\section*{Thermal--percolative crossover in a diluted magnet}

\subsection*{Problem and conventions}

Classical spins $\mathbf S_i$, unit vectors with $m$ components, occupy a hypercubic lattice of dimension $d$ and have the energy
\begin{equation}
H=-J\sum_{\langle ij\rangle}\epsilon_{ij}\,\mathbf S_i\cdot\mathbf S_j ,\qquad J>0 .
\label{eq:H}
\end{equation}
Each nearest-neighbour pair is counted once, and lengths are in lattice spacings. The disorder is quenched. For bond dilution each $\epsilon_{ij}$ is independently 1 with probability $p$ and 0 otherwise. For site dilution $\epsilon_{ij}=\epsilon_i\epsilon_j$, with independent site variables of the same kind. A bond with $\epsilon_{ij}=1$ is called present. Reversing the spins of one sublattice changes the sign of $J$, so the results hold equally for the staggered order of the antiferromagnet. Ising spins have $m=1$, are written $s_i=\pm1$, and are considered for $2\le d<6$. Continuous spins have $m\ge2$ and are considered for $2<d<6$.

Let $p_c$ be the percolation threshold and $\delta=p-p_c>0$. The notation $f\asymp g$ means that $f/g$ stays between two positive constants in the limit considered, and $f\simeq g$ means that $f/g\to1$. Two exponents of the geometrical problem are given:
\begin{equation}
\xi\asymp\delta^{-\nu_p},\qquad \sigma\asymp\delta^{\,t}.
\label{eq:exponents}
\end{equation}
Here $\xi$ is the percolation correlation length and $\sigma$ is the conductivity obtained when each present bond is a unit resistor, so that a cube of side $L\gg\xi$ has conductance $\sigma L^{d-2}$. With $k$ the Boltzmann constant, the thermal variables are
\begin{equation}
K=\frac{J}{kT},\qquad w=e^{-2K},\qquad \tau=\frac{kT}{J}.
\end{equation}
The crossover exponent is the power of $\delta$ with which the critical value of $w$ (Ising spins) or of $\tau$ (continuous spins) vanishes.

Show by two independent methods that, as $\delta\to0$,
\begin{equation}
w_c\asymp\delta,\qquad kT_c\simeq\frac{2J}{\ln(1/\delta)}\qquad(m=1),
\label{eq:ising}
\end{equation}
\begin{equation}
kT_c\asymp J\,\delta^{\phi},\qquad \phi=t-(d-2)\nu_p\qquad(m\ge2).
\label{eq:cont}
\end{equation}
State what each method assumes, and evaluate the results for a simple cubic model.

\subsection*{Route I: correlations along the links of the cluster}

\textbf{Step 1. The number of singly connected bonds.}
Consider bond dilution in a cube of side $L$. Merge the sites of one face into a terminal $a$ and those of the opposite face into a terminal $b$, and let $\Pi(p,L)$ be the probability that present bonds connect the terminals. A bond is pivotal if, with all other bonds held fixed, the terminals are connected when it is present and disconnected when it is absent. A bond that is both pivotal and present is singly connected: cutting it separates $a$ from $b$.

Give each bond $e$ its own probability $p_e$. Then $\Pi=p_e\Pi_1+(1-p_e)\Pi_0$, where $\Pi_1$ and $\Pi_0$ are the connection probabilities with $e$ present and absent. The derivative $\partial\Pi/\partial p_e=\Pi_1-\Pi_0$ is the probability that $e$ is pivotal. Whether $e$ is pivotal does not depend on its own state, so it is singly connected with probability $p_e\,\partial\Pi/\partial p_e$. Summing over bonds and setting all $p_e=p$ gives
\begin{equation}
p\,\frac{\partial\Pi}{\partial p}=\Pi\,\bar n ,
\label{eq:count}
\end{equation}
where $\bar n$ is the mean of the number $n$ of singly connected bonds over the connected samples.

As a check, take a test link made of one bond, a square entered and left at opposite corners, and one more bond, all in series. It has $\Pi=p^2(2p^2-p^4)$, so that $p\,\partial\Pi/\partial p=8p^4-6p^6$. Counting directly, $n=2$ with probability $p^6$ and $n=4$ with probability $2p^4(1-p^2)$, which gives the same mean.

Now assume finite-size scaling, $\Pi=\Phi(\delta L^{1/\nu_p})$, in a form that may be differentiated with respect to $p$, with $\Phi>0$ and $\Phi'>0$. Equation~\eqref{eq:count} becomes $\bar n=p\,(\Phi'/\Phi)\,L^{1/\nu_p}$. The argument of $\Phi$ is bounded for $L\le\xi$, and therefore
\begin{equation}
\bar n(L)\asymp L^{1/\nu_p}\quad(L\le\xi),\qquad \bar n(\xi)\asymp\frac1\delta .
\label{eq:red}
\end{equation}
For site dilution the same argument counts singly connected sites. We then assume that the mean numbers of singly connected bonds and sites have a ratio bounded away from zero and infinity, which carries Eq.~\eqref{eq:red} over.

\medskip
\textbf{Step 2. Ising correlation across a link.}
Fix a connected sample, keep the cluster that contains the terminals, and give each terminal a single spin. Set $s_a=+1$, and let $Z_\pm$ be the partition sums with $s_b=\pm1$, measured relative to the weight of the ground state. A bond between opposite spins is called broken; it costs $2J$ and contributes a factor $w$. Thus $Z_+=1+O(w)$.

For $s_b=-1$ the broken bonds must cut every path from $a$ to $b$. One broken bond suffices if it is singly connected, and each such bond gives one configuration, in which all spins on the side of $b$ are reversed. Every other configuration has at least two broken bonds. Hence $Z_-=nw+O(w^2)$ and
\begin{equation}
\langle s_as_b\rangle=\frac{Z_+-Z_-}{Z_++Z_-}=1-2nw+O(w^2).
\label{eq:isinglink}
\end{equation}
The multiply connected parts of the link, called blobs, do not enter at first order.

For the test link with all bonds present, one bond has the correlation $v=\tanh K=(1-w)/(1+w)$. Correlations multiply in series and combine in parallel as $(C_1+C_2)/(1+C_1C_2)$, so
\begin{equation}
\langle s_as_b\rangle=v^2\,\frac{2v^2}{1+v^4}=1-4w+O(w^2).
\end{equation}
This is Eq.~\eqref{eq:isinglink} with $n=2$. The factor due to the square is $1-8w^2+O(w^3)$.

\medskip
\textbf{Step 3. The Ising transition.}
Represent the infinite cluster by a network of nodes a distance $\xi$ apart, joined by equivalent links, each with the properties of a connected cube of side $\xi$. The distance from threshold then enters through the links, while the arrangement of the nodes is independent of $\delta$. Call the first-order term of $1-\langle\mathbf S_a\cdot\mathbf S_b\rangle$ the thermal loss of a link. We assume that the network loses its order when this loss reaches a value of order one, independent of $\delta$.

By Eqs.~\eqref{eq:red} and \eqref{eq:isinglink}, the Ising loss over a distance $L$ is $2\bar nw\asymp wL^{1/\nu_p}$. It reaches order one at the thermal length $\xi_T\asymp w^{-\nu_p}$. The criterion is therefore $\xi_T\asymp\xi$, and the exponent $\nu_p$ cancels:
\begin{equation}
2\bar n(\xi)\,w_c\asymp1\quad\Longrightarrow\quad w_c\asymp\delta .
\end{equation}
The crossover exponent is 1. Write $w_c=A\delta$, with $A$ between two positive constants, and take the logarithm:
\begin{equation}
kT_c=\frac{2J}{\ln(1/\delta)-\ln A}.
\label{eq:isingamp}
\end{equation}
Since $\ln A$ is bounded while $\ln(1/\delta)$ diverges, Eq.~\eqref{eq:ising} follows.

\medskip
\textbf{Step 4. Continuous spins across a link.}
In the same finite cluster hold $\mathbf S_a$ fixed, and let $\mathbf u_i$ be the part of $\mathbf S_i$ transverse to it, a vector with $m-1$ components. To second order $\mathbf S_i\cdot\mathbf S_j=1-\tfrac12|\mathbf u_i-\mathbf u_j|^2$, so the energy above the ground state is
\begin{equation}
H-H_0=\frac J2\sum_{\langle ij\rangle}\epsilon_{ij}|\mathbf u_i-\mathbf u_j|^2
=\frac J2\sum_{i,j\ne a}M_{ij}\,\mathbf u_i\cdot\mathbf u_j .
\end{equation}
The element $M_{ii}$ is the number of present bonds at $i$, and for $i\ne j$ the element $M_{ij}$ is minus the number of present bonds between $i$ and $j$. With the row and column of $a$ removed, $M$ is positive definite because the cluster is connected. The Gaussian average gives each component of $\mathbf u_b$ the variance $\tau\,(M^{-1})_{bb}$.

The same matrix expresses Kirchhoff's current law for unit resistors with $a$ grounded: the currents fed in are $I_i=\sum_jM_{ij}V_j$. A unit current fed in at $b$ produces the potential $V_b=(M^{-1})_{bb}$, which is thus the resistance $R$ between the terminals. With $\mathbf S_a\cdot\mathbf S_b=1-\tfrac12|\mathbf u_b|^2$ to the same order,
\begin{equation}
\langle\mathbf S_a\cdot\mathbf S_b\rangle=1-\frac{m-1}{2}\,\tau R+O(\tau^2).
\label{eq:contlink}
\end{equation}
The complete test link has $R=1+1+1=3$, the middle term coming from the square. A blob therefore enters the loss of continuous spins at the same order as a singly connected bond, and $R$ takes the place of $n$.

\medskip
\textbf{Step 5. The link resistance and the transition.}
A cube of side $L\gg\xi$ contains $(L/\xi)^{d-1}$ parallel chains, each of $L/\xi$ links of resistance $R(\xi)$. Its conductance is of order $(L/\xi)^{d-2}/R(\xi)$. Equating this to $\sigma L^{d-2}$ and using Eq.~\eqref{eq:exponents} gives
\begin{equation}
R(\xi)\asymp\frac{\xi^{2-d}}{\sigma}\asymp\delta^{(d-2)\nu_p-t}=\delta^{-\phi}.
\label{eq:R}
\end{equation}
The criterion of Step 3, applied to Eq.~\eqref{eq:contlink}, reads $\tfrac12(m-1)\tau_cR(\xi)\asymp1$. At fixed $m$ it gives $\tau_c\asymp\delta^\phi$, which is Eq.~\eqref{eq:cont}.

The singly connected bonds are in series with the blobs, so $R\ge n$. Comparison of Eqs.~\eqref{eq:red} and \eqref{eq:R} then requires $\phi\ge1$.

\subsection*{Route II: comparison with percolation and renormalisation}

\textbf{Step 1. Ising spins as a random-cluster model.}
For each present bond the Boltzmann factor can be written
\begin{equation}
e^{Ks_is_j}=e^{K}\left[\,w+(1-w)\,\frac{1+s_is_j}{2}\right].
\end{equation}
Expand the product over the present bonds of a finite sample. Call a bond open if it contributes the second term and closed if it contributes the first. Open bonds force equal spins, so the sum over spins gives a factor 2 for each cluster of open bonds, isolated spins included. A configuration with $N_o$ open bonds, $N_c$ closed bonds and $\mathcal N$ clusters has the weight
\begin{equation}
(1-w)^{N_o}\,w^{N_c}\,2^{\mathcal N}.
\label{eq:weight}
\end{equation}
Different clusters have independent signs. Hence $\langle s_is_j\rangle$ equals the probability, under these weights, that open bonds connect $i$ and $j$.

\medskip
\textbf{Step 2. Bounds by independent percolation.}
Fix the states of all bonds but one. If the ends of this bond are connected by other open bonds, its state leaves $\mathcal N$ unchanged, and by Eq.~\eqref{eq:weight} it is open with probability $1-w$. If they are not, closing it adds one cluster, and it is open with probability
\begin{equation}
\frac{1-w}{(1-w)+2w}=\frac{1-w}{1+w}=\tanh K .
\end{equation}
The probability conditioned on any subset of the other bonds is an average of these two values and lies between them.

Now generate the configuration one bond at a time. Draw for each bond an independent number uniformly between 0 and 1, and open the bond if the number is below its probability conditioned on the earlier bonds. The open bonds then include all bonds whose number is below $\tanh K$, and are included among those whose number is below $1-w$. Both of these sets are independent percolation configurations. Let $P_{ij}(p,q)$ be the probability that $i$ and $j$ are connected when the lattice is diluted and each present bond is then kept independently with probability $q$. Averaging over the dilution, denoted by a bar, and letting the sample grow gives
\begin{equation}
P_{ij}(p,\tanh K)\le\overline{\langle s_is_j\rangle}\le P_{ij}(p,1-w).
\label{eq:sandwich}
\end{equation}

\medskip
\textbf{Step 3. The Ising transition.}
Let $q_c(p)$ be the threshold in $q$ of this percolation problem. Below it, $P_{ij}$ tends to zero at large separation. Above it, $P_{ij}$ stays positive, by the uniqueness of the infinite cluster and the Harris inequality. Long-range order means that the averaged spin correlation stays positive at large separation. By the Griffiths inequality this correlation grows with $K$, so there is a single critical value $w_c$.

Equation~\eqref{eq:sandwich} gives order for $(1-w)/(1+w)>q_c$ and no order for $1-w<q_c$. Solving both conditions for $w$,
\begin{equation}
\frac{1-q_c}{1+q_c}\le w_c\le1-q_c .
\label{eq:qbounds}
\end{equation}
For bond dilution a bond survives both removals with probability $pq$, so $q_c=p_c/p$ and
\begin{equation}
\frac{\delta}{p+p_c}\le w_c\le\frac{\delta}{p},
\qquad
\frac{2J}{\ln[(p+p_c)/\delta]}\le kT_c\le\frac{2J}{\ln(p/\delta)} .
\label{eq:bounds}
\end{equation}
Both bounds on $w_c$ are linear in $\delta$ as $\delta\to0$, and both denominators in the bounds on $kT_c$ differ from $\ln(1/\delta)$ by bounded terms. This proves Eq.~\eqref{eq:ising}. For site dilution we assume that the threshold line leaves the point $p=p_c$, $q=1$ with a finite, nonzero slope. Then $1-q_c\asymp\delta$, and Eq.~\eqref{eq:qbounds} gives the same result.

\medskip
\textbf{Step 4. The critical line as an invariant curve.}
Let $g$ stand for $w$ or $\tau$. Assume that $\delta=g=0$ is a fixed point of a renormalisation transformation that divides lengths by $\ell$, and that $\delta$ and $g$ are its scaling fields:
\begin{equation}
\delta'=\ell^{1/\nu_p}\delta,\qquad g'=\ell^{\,y}g .
\label{eq:flow}
\end{equation}
The first exponent follows from $\xi'=\xi/\ell$ at zero temperature; the second is to be found. The transformation maps critical points to critical points, so $g_c(\ell^{1/\nu_p}\delta)=\ell^{\,y}g_c(\delta)$. Choose $\ell=(\delta_0/\delta)^{\nu_p}$, where $\delta_0$ is a fixed value within the range of Eq.~\eqref{eq:flow} at which $g_c$ is assumed positive and finite. Then
\begin{equation}
g_c(\delta)=g_c(\delta_0)\left(\frac{\delta}{\delta_0}\right)^{y\nu_p}.
\label{eq:line}
\end{equation}
The crossover exponent is $y\nu_p$. For Ising spins Step 3 forces $y=1/\nu_p$, so that $w$ and $\delta$ grow at the same rate under rescaling. For continuous spins $y$ follows from the response to a twist.

\medskip
\textbf{Step 5. Stiffness at zero temperature.}
Fix the spins on two opposite faces of a large cube along directions that differ by a small angle $\Theta$. Define the stiffness $\Upsilon$ by the resulting increase of the disorder-averaged free energy,
\begin{equation}
\Delta F=\tfrac12\,\Upsilon(\delta,\tau)\,\Theta^2L^{d-2}.
\label{eq:twist}
\end{equation}
At $T=0$ the spins of the spanning clusters lie in the plane of the twist, at angles $\theta_i$ that minimise $\tfrac J2\sum_{\langle ij\rangle}\epsilon_{ij}(\theta_i-\theta_j)^2$. At each interior site the minimum requires
\begin{equation}
\sum_j\epsilon_{ij}(\theta_i-\theta_j)=0 ,
\end{equation}
with $j$ running over the neighbours of $i$. These are the equations for the potentials of the resistor network with a voltage $\Theta$ across the cube. The sum of the squared differences is the dissipated power, $\sigma L^{d-2}\Theta^2$. Comparison with Eq.~\eqref{eq:twist} gives
\begin{equation}
\Upsilon(\delta,0)=J\sigma\asymp J\delta^{\,t}.
\label{eq:stiff}
\end{equation}

\medskip
\textbf{Step 6. The thermal exponent of continuous spins.}
Take the transformation to commute with spin rotations, so that it leaves $\Theta$ unchanged, and to preserve the partition function up to a factor independent of the twist. Then $\Delta F/kT$ is invariant. With $\rho=\Upsilon/J$, this reads
\begin{equation}
\frac{\rho(\delta,\tau)}{\tau}\,L^{d-2}=\frac{\rho(\delta',\tau')}{\tau'}\left(\frac L\ell\right)^{d-2},
\end{equation}
and Eq.~\eqref{eq:flow} turns it into
\begin{equation}
\rho(\delta,\tau)=\ell^{\,2-d-y}\,\rho\bigl(\ell^{1/\nu_p}\delta,\ \ell^{\,y}\tau\bigr).
\label{eq:homog}
\end{equation}
Assume that $\rho$ is continuous as $\tau\to0$, take that limit, and put $\ell=(\delta_0/\delta)^{\nu_p}$. The result is $\rho(\delta,0)\propto\delta^{(d-2+y)\nu_p}$. Agreement with Eq.~\eqref{eq:stiff} requires
\begin{equation}
t=(d-2+y)\,\nu_p\quad\Longrightarrow\quad y\nu_p=t-(d-2)\nu_p=\phi .
\end{equation}
Inserted in Eq.~\eqref{eq:line}, this gives Eq.~\eqref{eq:cont}. At finite $\tau$ the same choice of $\ell$ in Eq.~\eqref{eq:homog} gives the crossover form
\begin{equation}
\Upsilon=J\,\delta^{\,t}\,U\!\left(\frac{\tau}{\delta^{\phi}}\right),
\end{equation}
where $U$ is a function of one variable.

\subsection*{What each route assumes}

\textbf{Both routes} use Eq.~\eqref{eq:H}: classical spins, one nearest-neighbour coupling, zero field, independent quenched dilution and, for $m\ge2$, full rotational symmetry in spin space. Both concern the limit $\delta\to0$ and take the exponents of Eq.~\eqref{eq:exponents} as given. Neither determines the amplitude of $w_c$ or $\tau_c$. Both determine the coefficient $2J$ in Eq.~\eqref{eq:ising}, because the amplitude drops out of Eq.~\eqref{eq:isingamp} in the limit.

\textbf{Route I} obtains Eqs.~\eqref{eq:count}, \eqref{eq:isinglink} and \eqref{eq:contlink} for a finite graph without a scaling hypothesis. To pass to the transition it assumes:
\begin{enumerate}
\item differentiable finite-size scaling of the connection probability;
\item a network of equivalent links with the single length $\xi$, so that of the order of one link crosses a cube of that side;
\item loss of order at a fixed value of the first-order thermal loss, which includes the premise that the higher orders in $w$ or $\tau$ introduce no new scale;
\item for site dilution, comparable numbers of singly connected sites and bonds.
\end{enumerate}

\textbf{Route II} uses no picture of links and no criterion for the loss of order along them. For Ising spins with bond dilution, Eq.~\eqref{eq:bounds} holds for every $p>p_c$ and needs no scaling hypothesis. The other cases assume:
\begin{enumerate}
\item for Ising spins with site dilution, a finite, nonzero slope of $q_c(p)$ at $p_c$;
\item for continuous spins, a fixed point with the two scaling fields of Eq.~\eqref{eq:flow}, and an ordered phase with a positive, finite $T_c$ at $\delta_0$;
\item invariance of $\Delta F/kT$, with no further variable entering Eq.~\eqref{eq:homog};
\item continuity of the stiffness as $T\to0$.
\end{enumerate}
The term $(d-2)\nu_p$ in $\phi$ comes from the second premise in Route I and from the third in Route II.

\subsection*{Values for a simple cubic model}

Take a site-diluted simple cubic model magnet, $d=3$, in which a fraction $p$ of the sites carries a spin. Its assumed parameters are $p_c=0.312$, $t=2.0$ and $\nu_p=0.88$. The number of singly connected bonds grows with $L$ with the exponent $1/\nu_p=1.14$, which is also the thermal exponent $y$ of Ising spins. For continuous spins
\begin{equation}
\phi=t-\nu_p=1.12,\qquad y=\frac{\phi}{\nu_p}=1.27.
\end{equation}
Thus $\phi>1$, as Route I allows. The share of the singly connected bonds in the link resistance, $\bar n/R\asymp\delta^{\phi-1}$, vanishes at threshold with the exponent 0.12.

For the table, use Eq.~\eqref{eq:isingamp} and $kT_c=BJ\delta^\phi$ with the assumed constant amplitudes $A=2$ and $B=1$. Since neither route determines the amplitudes, the entries illustrate the dependence on $\delta$ and do not predict the transition temperatures of the lattice model.

\begin{center}
\begin{tabular}{cccc}
\hline
$\delta$ & $p$ & $kT_c/J$, Ising & $kT_c/J$, continuous\\
\hline
0.03 & 0.342 & 0.711 & 0.0197\\
0.01 & 0.322 & 0.511 & 0.00575\\
0.003 & 0.315 & 0.391 & 0.00149\\
0.001 & 0.313 & 0.322 & 4.37 × 10⁻⁴\\
\hline
\end{tabular}
\end{center}

From the first row to the last, $\delta$ falls by a factor of 30. With the assumed amplitudes, the Ising entry falls by a factor of 2.21, and that of continuous spins by a factor of 45.1, the latter independently of $B$. For any positive amplitudes the ratio of the continuous-spin to the Ising transition temperature is of order $\delta^\phi\ln(1/\delta)$ and tends to zero at the threshold.

The two transition temperatures draw apart as the threshold is approached: on logarithmic axes that of continuous spins falls along a straight line of slope $\phi=1.12$, while that of Ising spins sinks only as $1/\ln(1/\delta)$. The curves are $kT_c/J$ against $\delta$ for the simple cubic model, from Eq.~\eqref{eq:isingamp} and $kT_c=BJ\delta^\phi$ with the assumed amplitudes $A=2$ and $B=1$, so they illustrate the dependence on $\delta$ and not the absolute values.

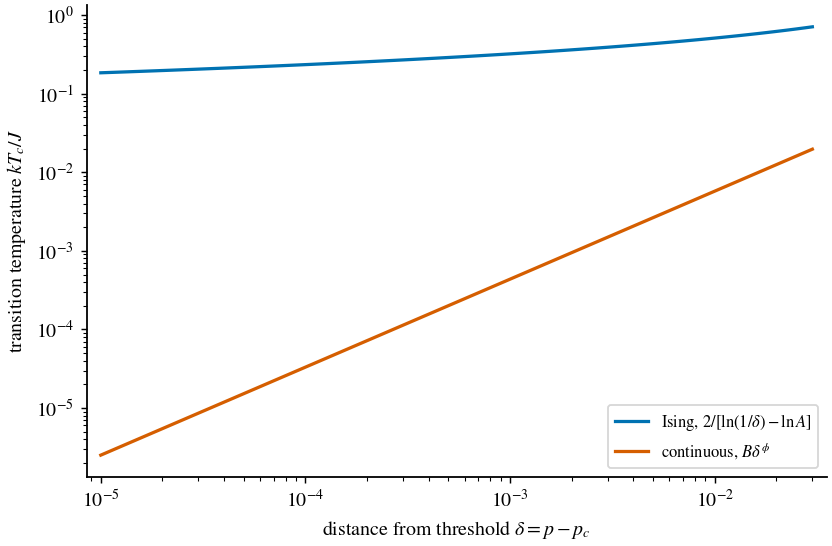

